# Appendix: Limits and scaling of a trapped pair with a two-dimensional contact interaction

## Model and conventions

Two atoms of equal mass $m$ move in a plane, each in an isotropic harmonic trap of angular frequency $\omega$. Motion normal to the plane is taken to be frozen, and the spatial state is even under exchange. The centre of mass separates. All energies $E$ below belong to the relative motion, with reduced mass $\mu=m/2$, and $\psi$ denotes the digamma function.

The contact interaction acts on relative s waves and fixes their behaviour at short distance,

$$\Psi(r)\propto \ln(r/a)\quad (r\to0), \tag{1}$$

where $a>0$ is the two-dimensional scattering length. Without the trap, the bound state is $K_0(\kappa r)$. Since $K_0(z)\to-\ln(z/2)-\gamma$ for $z\to0$, with $\gamma$ Euler's constant, condition (1) gives $\kappa=2e^{-\gamma}/a$ and the binding energy

$$E_B=\frac{\hbar^2\kappa^2}{2\mu}=\frac{4\hbar^2e^{-2\gamma}}{m a^2}. \tag{2}$$

## Dimensional analysis

The trap supplies the length $\ell=\sqrt{\hbar/(\mu\omega)}$ and the energy $\hbar\omega$. A potential $g\,\delta^2(\mathbf r)$ adds the pure number $\tilde g=\mu g/\hbar^2$ and no scale. Under $r\to\lambda r$ it transforms like the kinetic energy, and this formal property underlies the SO(2,1) ladder with step $2\hbar\omega$.

The ladder fails because $g$ needs a cutoff. The unperturbed s states have energies $\hbar\omega(2n+1)$ and equal densities $1/(\pi\ell^2)$ at the origin. With $N$ of them retained, the eigenvalue condition is

$$\frac{2\pi}{\tilde g}=-\sum_{n=0}^{N-1}\frac{1}{n+\alpha}=\psi(\alpha)-\psi(N+\alpha),\qquad \alpha=\frac12-\frac{E}{2\hbar\omega}. \tag{3}$$

For $N\gg1$ and fixed $\alpha$, $\psi(N+\alpha)\to\ln N$. Let $\Lambda=2\hbar\omega N$. For $\omega\to0$ at fixed $\Lambda$, the sum becomes an integral, and the free bound state obeys $2\pi/\tilde g=-\ln(1+\Lambda/E_B)$. For $\Lambda\gg E_B$ this is $E_B=\Lambda e^{2\pi/\tilde g}$ with $\tilde g<0$. Holding $E_B$ fixed while $\Lambda$ grows thus replaces the number $\tilde g$ by an energy. One dimensionless parameter remains,

$$L=\ln\frac{E_B}{2\hbar\omega}=2\ln\frac{\ell}{a}-2\gamma, \tag{4}$$

and every level has the form $E=\hbar\omega\,F(L)$.

The parameters enter as follows:

- At fixed $E_B$ and $\omega$, the mass drops out of the energies and sets the length $\ell\propto m^{-1/2}$.
- At fixed $a$, multiplying $m$ or $\omega$ by $\lambda$ shifts $L$ by $-\ln\lambda$.
- At fixed $m$ and $\omega$, multiplying $a$ by $\lambda$ shifts $L$ by $-2\ln\lambda$.

## Level equation

With $x=r^2/\ell^2$ and $\Psi=e^{-x/2}w(x)$, the radial equation becomes

$$x w''+(1-x)w'-\alpha w=0. \tag{5}$$

The solution that keeps $\Psi$ normalisable at large $x$ is the Tricomi function $U(\alpha,1,x)$. For $x\to0$ it behaves as $-[\ln x+\psi(\alpha)+2\gamma]/\Gamma(\alpha)$. Comparison with (1) and (4) gives

$$\psi\!\left(\frac12-\frac{E}{2\hbar\omega}\right)=L. \tag{6}$$

Between neighbouring poles $\psi$ rises from $-\infty$ to $+\infty$, and it does the same on the positive axis. Equation (6) therefore has one root $\alpha_0>0$ and one root $\alpha_q$ in each interval $-q<\alpha<-q+1$, $q=1,2,\dots$ The corresponding energies are $E_q^{\rm br}=\hbar\omega(1-2\alpha_q)$. Differentiating (6) gives

$$\frac{dE}{dL}=-\frac{2\hbar\omega}{\psi'(\alpha)}<0, \tag{7}$$

so each branch falls as $L$ grows. Branch $q\ge1$ descends from $\hbar\omega(2q+1)$ to $\hbar\omega(2q-1)$ as $L$ runs from $-\infty$ to $+\infty$. Branch $q=0$ descends from $\hbar\omega$ without bound.

The lowest branch drops through zero and merges with the free bound state at $-E_B$, while each higher branch moves down from one unperturbed level towards the next. The curves are the roots of (6) for $q=0$ to 3, plotted as $E/\hbar\omega$ against $L$ together with $-E_B/\hbar\omega$; in these units no other parameter enters.

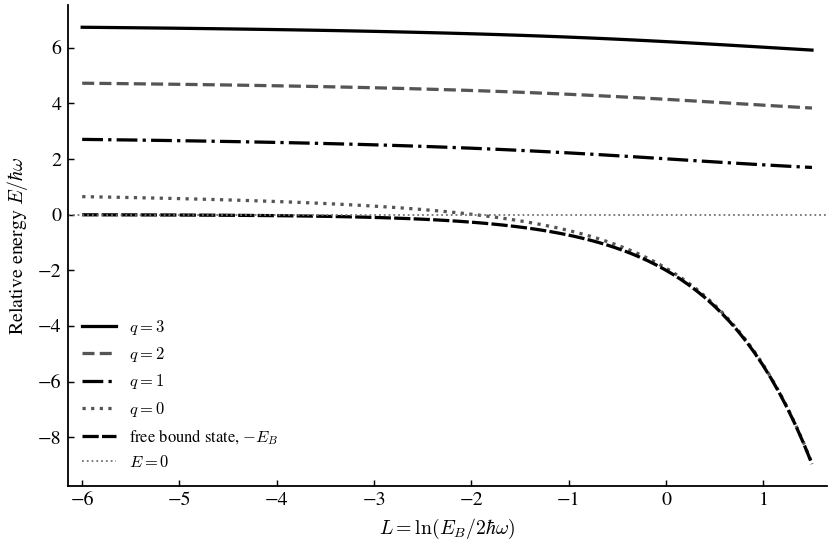

## Large $|L|$ at fixed level index

Write $E_n=\hbar\omega(2n+1+2\varepsilon_n)$, where $n$ labels the unperturbed level that is approached. Thus $n=q$ for $L\to-\infty$, and $n=q-1$ for $L\to+\infty$. The reflection formula of the digamma function turns (6) into

$$\pi\cot\pi\varepsilon_n=L-\psi(n+1+\varepsilon_n). \tag{8}$$

Expansion in small $\varepsilon_n$, with $D_n=L-\psi(n+1)$, gives

$$\varepsilon_n=\frac1{D_n}-\frac{c_n}{D_n^3}+O(D_n^{-4}),\qquad c_n=\frac{\pi^2}{3}-\psi'(n+1). \tag{9}$$

The leading energies are

$$E_n\simeq\hbar\omega\left[2n+1+\frac{2}{L-\psi(n+1)}\right],\qquad |L-\psi(n+1)|\gg1. \tag{10}$$

The shift is downward for $E_B\ll\hbar\omega$ and upward for $E_B\gg\hbar\omega$.

For the spacing, the terms in $1/L$ cancel. The recurrences $\psi(n+2)-\psi(n+1)=1/(n+1)$ and $\psi'(n+2)-\psi'(n+1)=-1/(n+1)^2$ give

$$E_{n+1}-E_n-2\hbar\omega=\frac{2\hbar\omega}{(n+1)L^2}\left[1+\frac{2\psi(n+1)}{L}+O(L^{-2})\right]. \tag{11}$$

The ladder is thus broken at second order in $1/L$, although each level is shifted at first order. The excess is positive for either sign of $L$. To the order shown, the bracket is absorbed by replacing $L^2$ with $D_n^2$.

## Deeply bound branch

For $E_B\gg\hbar\omega$ the branch $q=0$ has large $\alpha$. The expansion $\psi(y+\tfrac12)=\ln y+1/(24y^2)+O(y^{-4})$, with $y=-E/(2\hbar\omega)$, turns (6) into

$$E_0^{\rm br}=-E_B+\frac{(\hbar\omega)^2}{6E_B}+O\!\left(\frac{(\hbar\omega)^4}{E_B^3}\right). \tag{12}$$

The correction equals the first-order trap energy $\tfrac12\mu\omega^2\langle r^2\rangle$ of the free bound state, for which $\langle r^2\rangle=2/(3\kappa^2)$. 

## High levels at fixed $L$

For $E\gg\hbar\omega$, $\psi(n+1+\varepsilon_n)\to\ln[E/(2\hbar\omega)]$, and (8) reduces to

$$\cot\pi\varepsilon=-\frac1\pi\ln\frac{E}{E_B}. \tag{13}$$

The trap frequency has dropped out of the right-hand side. Differentiation gives

$$\frac{d\varepsilon}{d\ln E}=\frac{1}{\pi^2+\ln^2(E/E_B)}, \tag{14}$$

a Lorentzian in $\ln E$ centred at $E_B$. One step of the ladder changes $\ln E$ by $2\hbar\omega/E$ to leading order, so that

$$E_{n+1}-E_n-2\hbar\omega\simeq 2\hbar\omega\,\frac{2\hbar\omega/E}{\pi^2+\ln^2(E/E_B)}. \tag{15}$$

When the logarithm is large compared with $\pi$ and $\ln n$ is small compared with $|L|$, (15) joins the large-$n$ form of (11). When $\ln n$ is large compared with $|L|$ and $\pi$, the excess falls as $1/(n\ln^2n)$.

The excesses have a finite sum. In the branch labelling, (8) forces $\varepsilon_q\to0^-$ as $q\to\infty$, and telescoping gives

$$\sum_{q=0}^{\infty}\left(E_{q+1}^{\rm br}-E_q^{\rm br}-2\hbar\omega\right)=\hbar\omega-E_0^{\rm br}. \tag{16}$$

By (10) and (12), the sum tends to $2\hbar\omega/|L|$ for $L\to-\infty$ and to $E_B+\hbar\omega$ for $L\to+\infty$.

## Virial form of the anomaly

At fixed $E_B$ and $m$, condition (1) does not depend on $\omega$. The Hellmann–Feynman theorem then gives $\omega\,\partial E/\partial\omega=2\langle V\rangle$ for the trap energy $V=\tfrac12\mu\omega^2r^2$. With $E=\hbar\omega F(L)$, $\partial L/\partial\ln\omega=-1$ and (7),

$$2\langle V\rangle-E=\frac{2\hbar\omega}{\psi'(\alpha)}. \tag{17}$$

Scale invariance would make the right-hand side zero. For large $|L|$ at fixed $n$, $\psi'(\alpha)\simeq L^2$, and the violation is $2\hbar\omega/L^2$. On the deeply bound branch it tends to $E_B$.

## Where the crossovers lie

**Lowest branch.** It passes $E=0$ at $L=\psi(1/2)$, which means

$$E_B=\tfrac12e^{-\gamma}\hbar\omega. \tag{18}$$

The free bound state exists for every $a$, but the relative energy in the trap is negative only when $E_B$ exceeds this value.

**Higher branches.** The midpoint $E=\hbar\omega(2n+2)$ is reached at $L=\psi(n+\tfrac32)$. For large $n$ this becomes $E_B=E$, the centre found in (14). For $n=0$, the middle half of the descent, from $\varepsilon=3/4$ to $\varepsilon=1/4$, requires $E_B$ to grow by a factor of 333.

**Entry into the logarithmic regimes.** For the level $n=0$ to lie within $\hbar\omega/5$ of $\hbar\omega$, the ratio $E_B/(2\hbar\omega)$ must be at most 2.97 × 10⁻⁵ on the weak side or at least 1.04 × 10⁴ on the strong side.

## Two potassium atoms in a lattice layer

The model pair has atoms of mass 39 amu and an assumed in-plane trap frequency $\omega/2\pi=$ 100 Hz. Hence $\ell=$ 2.28 µm. Three assumed binding energies represent the weak, middle and strong regimes. The levels in the table are roots of (6).

| Quantity | Weak | Middle | Strong |
|---|---:|---:|---:|
| $E_B/h$ (Hz) | 0.001 | 100 | 20000 |
| $L$ | −12.2 | −0.693 | 4.61 |
| $a$ (µm) | 572 | 1.81 | 0.128 |
| $E_0^{\rm br}/h$ (Hz) | 82.99 | -86.60 | -19999.92 |
| $E_1^{\rm br}/h$ (Hz) | 284.42 | 215.90 | 136.19 |
| $E_2^{\rm br}/h$ (Hz) | 485.01 | 427.73 | 341.96 |

In the weak case, (10) puts the lowest level at 82.80 Hz. The excess of the first spacing over $2\hbar\omega$, divided by $h$, is 1.42 Hz from the roots. The leading term of (11) gives 1.34 Hz, and the form with $D_0^2$ gives 1.48 Hz.

In the strong case, the levels $n=0$ and $n=1$ are the branches $q=1$ and $q=2$. Their excess is 5.78 Hz from the roots, against 9.43 Hz from the leading term and 7.45 Hz with $D_0^2$. The leading term overshoots, in line with the negative sign of the next term in (11), $2\psi(1)/L$, for $L>0$. The trap raises the bound branch above $-E_B$ by 0.0833 Hz according to (12).

The middle case lies above the zero-energy crossing (18), which for this trap falls at $E_B/h=$ 28.1 Hz. With $E_B/h$ held at 100 Hz, the crossing is reached by tightening the trap to $\omega/2\pi=$ 356 Hz.